Zero-flux ignition criterion for a hot surface

A plane surface at temperature T_s touches a reactive gas. Across a thermal layer of thickness d the gas temperature falls to T0 < T_s. The coordinate x runs from the surface (x = 0) into the gas (x = d). A prime means d/dx.

Premises and conventions:
- Heat crosses the layer by conduction, with constant conductivity λ.
- The composition is held fixed, so the molar reaction rate per volume, w, depends on temperature alone. Each mole converted releases the heat Q > 0.
- The rate is w(T) = W0 exp(−E/(R_g T)), with molar activation energy E and gas constant R_g.
- The heat flux is q = −λT′. A positive q at x = 0 means that the surface heats the gas.

Two abbreviations recur:
  ϑ = R_g T_s²/E (a temperature),
  β = (T_s − T0)/ϑ (a pure number).

The chain leads to the criterion
  λ (T_s − T0)²/(2d²) = Q w(T_s) R_g T_s²/E,
which holds to leading order in large β.

PROBLEM 1. From heat balance to a first integral

The layer is steady and the flux at the surface is zero. Relate the temperature gradient inside the layer to the heat released.

Solution. The steady heat balance is
  λT″ + Q w(T) = 0.
Multiply by T′. The first term becomes (λ/2)(T′²)′, and the second is the x-derivative of Q∫w dT. Integrate from the surface, where T′ = 0 and T = T_s, to a point with temperature T:
  (λ/2) T′² = Q ∫ w(T₁) dT₁, with T₁ running from T to T_s.
At the cold edge the lower limit is T0. All the heat that leaves there was released in the gas, since none enters from the surface.

PROBLEM 2. The reaction integral

Evaluate the integral after expanding the exponent of w about T_s.

Solution. To first order in T_s − T,
  1/T ≈ 1/T_s + (T_s − T)/T_s².
This gives the exponential rate
  w(T) = w_s exp(−(T_s − T)/ϑ), with w_s = w(T_s).
This form is a premise of everything below. The integral of Problem 1 becomes
  (λ/2) T′² = Q w_s ϑ [1 − exp(−(T_s − T)/ϑ)].
At the cold edge the bracket is 1 − e^(−β), which tends to 1 for large β. The factor R_g T_s²/E in the criterion is therefore the temperature interval ϑ over which the rate drops by a factor e.

PROBLEM 3. The zero-flux criterion

Find the layer thickness that belongs to zero surface flux, and take its limit for large β.

Solution. Let s = (T_s − T)/ϑ, which grows from 0 at the surface to β at the cold edge. Define the length
  ℓ = √(2λϑ/(Q w_s)).
The result of Problem 2 then reads
  ds/dx = (2/ℓ) √(1 − e^(−s)).
Separate the variables and substitute p = √(1 − e^(−s)), for which ds/p = 2 dp/(1 − p²):
  2d/ℓ = ∫₀^β ds/√(1 − e^(−s)) = 2 artanh √(1 − e^(−β)).
Because cosh(artanh p) = 1/√(1 − p²), this is
  d/ℓ = arcosh(e^(β/2)).

For y ≥ 1, arcosh y = ln(y + √(y² − 1)) lies between ln y and ln 2y. Hence
  β/2 ≤ d/ℓ ≤ β/2 + ln 2,
and the ratio of d/ℓ to β/2 tends to 1 as β grows. To leading order d = ℓβ/2. Squaring and inserting ℓ and β gives
  d² = λ (T_s − T0)²/(2 Q w_s ϑ),
which rearranges to
  λ (T_s − T0)²/(2d²) = Q w(T_s) R_g T_s²/E.

In terms of the pure number
  δ = Q w_s d²/(λϑ) = 2(d/ℓ)²,
the criterion is δ = β²/2. Zero flux at finite β requires δ₀ = 2 arcosh²(e^(β/2)), which is at least β²/2.

PROBLEM 4. Why zero flux marks ignition

Define ignition as the loss of every steady temperature profile when δ is raised. Show that its threshold δ* agrees with β²/2 to leading order in large β.

Solution. With ξ = x/d and θ = (T − T_s)/ϑ, the heat balance is
  θ″ = −δe^θ, θ(0) = 0, θ(1) = −β,
where primes now mean d/dξ. Its solutions are
  θ = m − 2 ln cosh[κ(ξ − ξ_m)], with κ = √(δe^m/2).
Here m is the peak value and ξ_m the peak position. The distances from the peak to the surface value and to the cold-edge value, multiplied by κ, are
  A = arcosh(e^(m/2)) and B = arcosh(e^((m+β)/2)), with m ≥ 0.

Case 1: the peak lies behind the surface (ξ_m ≤ 0), and the surface heats the gas. Then κ = B − A, so
  δ = 2e^(−m)(B − A)².
The slope of arcosh(e^v) is 1/√(1 − e^(−2v)), which falls with v, so B − A falls as m grows. Thus δ falls continuously from δ₀ at m = 0 towards zero. Every δ between 0 and δ₀ has such a profile.

Case 2: the peak lies in the gas, and the gas heats the surface. Then κ = A + B, so
  δ = 2e^(−m)(A + B)².
Near m = 0, A grows as √m while e^(−m) falls linearly in m. So δ first rises above δ₀, and steady profiles survive past zero flux.

To bound the maximum δ*, use arcosh y < ln 2y for both terms:
  δ < 2e^(−m)(β/2 + m + 2 ln 2)².
For β ≥ 4 the right-hand side falls with m, because its logarithmic slope is −1 + 2/(β/2 + m + 2 ln 2) < 0. Its largest value is at m = 0. Together with Case 1,
  β²/2 ≤ δ₀ < δ* < 2(β/2 + 2 ln 2)².
Divided by β²/2, both outer bounds tend to 1 for large β. Zero flux and ignition thus share the leading-order threshold δ = β²/2, while at finite β zero flux comes first.

β alone sets the two ratios plotted here: the zero-flux value δ₀ and the upper bound on δ*, each divided by the leading-order threshold β²/2. Both curves fall towards 1 as β grows, and the ignition threshold δ* lies between them.

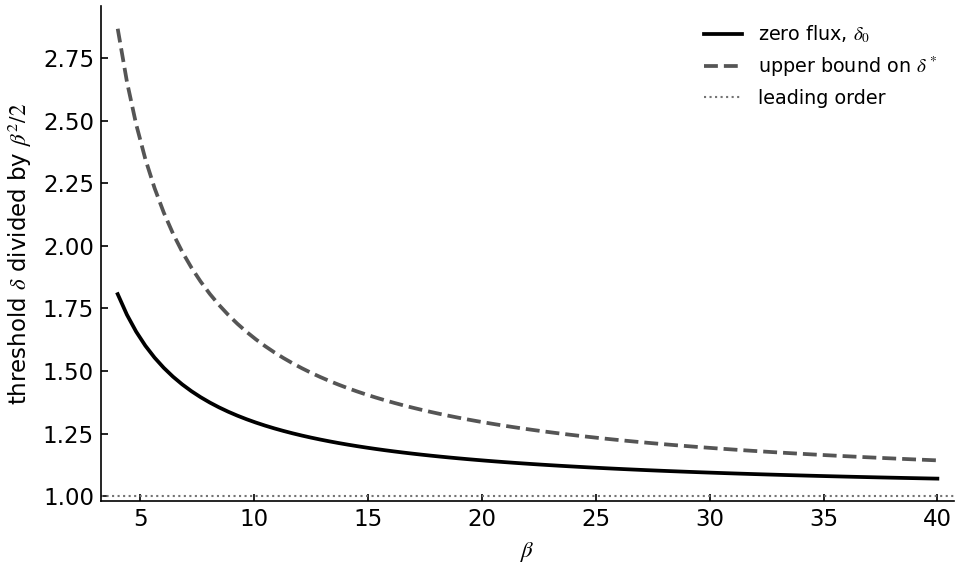

PROBLEM 5. Thinner layers need hotter surfaces

Find how the critical T_s responds to d at fixed gas properties and fixed T0.

Solution. Take the logarithm of d² = λ(T_s − T0)²E/(2Q w_s R_g T_s²) and differentiate with respect to T_s:
  2 d(ln d)/dT_s = 2/(T_s − T0) − E/(R_g T_s²) − 2/T_s
         = −(β − 2T0/T_s)/(T_s − T0).
Inverting,
  dT_s/d(ln d) = −2(T_s − T0)/(β − 2T0/T_s).
The slope is negative when β > 2T0/T_s. Since T0 < T_s, β ≥ 2 suffices. Under this condition a thinner layer raises the critical surface temperature: it steepens the conductive gradient, and a faster reaction is needed to supply the heat that leaves.

PROBLEM 6. Acetone vapour at an overheated pump casing

Acetone vapour mixed with air leaks onto a hot vacuum-pump casing. The gas outside the thermal layer is at T0 = 300 K. Treat a model mixture with these assumed parameters:
  λ = 0.05 W/(m K)
  Q = 1.6 × 10⁶ J per mole of acetone
  E = 1.5 × 10⁵ J/mol
  W0 = 3 × 10¹⁰ mol/(m³ s)

(a) Find the critical casing temperature for layers of 1, 2 and 5 mm.
(b) The casing is at 700 K. Which layer thickness would meet the criterion?

Solution (a). The criterion is solved numerically for T_s. Two further temperatures enclose ignition as defined in Problem 4:
- T_z, where δ = 2 arcosh²(e^(β/2)): the surface flux vanishes at finite β.
- T_u, where δ = 2(β/2 + 2 ln 2)²: no steady profile is left.

For 2T0 < T_s < E/(2R_g), δ rises with T_s because d(ln δ)/dT_s = (E/(R_g T_s) − 2)/T_s > 0. In the same range β falls, because dβ/dT_s = E(2T0 − T_s)/(R_g T_s³) < 0. The thresholds rise with β, so each is crossed at most once there. All the roots below lie in this range:

Layer 1 mm: criterion 937.0 K; T_z = 947.4 K; T_u = 957.2 K
Layer 2 mm: criterion 871.0 K; T_z = 879.7 K; T_u = 887.9 K
Layer 5 mm: criterion 796.6 K; T_z = 803.7 K; T_u = 810.2 K

In each row the criterion gives the lowest temperature, and the model ignites between T_z and T_u. For the 5 mm layer β is 14.1 at the critical temperature. Thinning the layer from 5 to 1 mm raises the critical temperature by 140 K, in line with Problem 5.

Solution (b). Solve the criterion for the thickness at T_s = 700 K:
  d_c = (T_s − T0) √(λE/(2Q w(T_s) R_g T_s²)) = 21.9 mm.
Each of the three layers is thinner than d_c. Since δ grows as d², they have δ < β²/2 ≤ δ₀. So the criterion is not met, and by Case 1 of Problem 4 a steady profile exists in which the casing still heats the gas. A layer that thickens to d_c at the same casing temperature meets it.

These temperatures and thicknesses belong to the model mixture. They rest on the assumed parameters, the fixed composition, pure conduction across a plane layer and the exponential rate of Problem 2.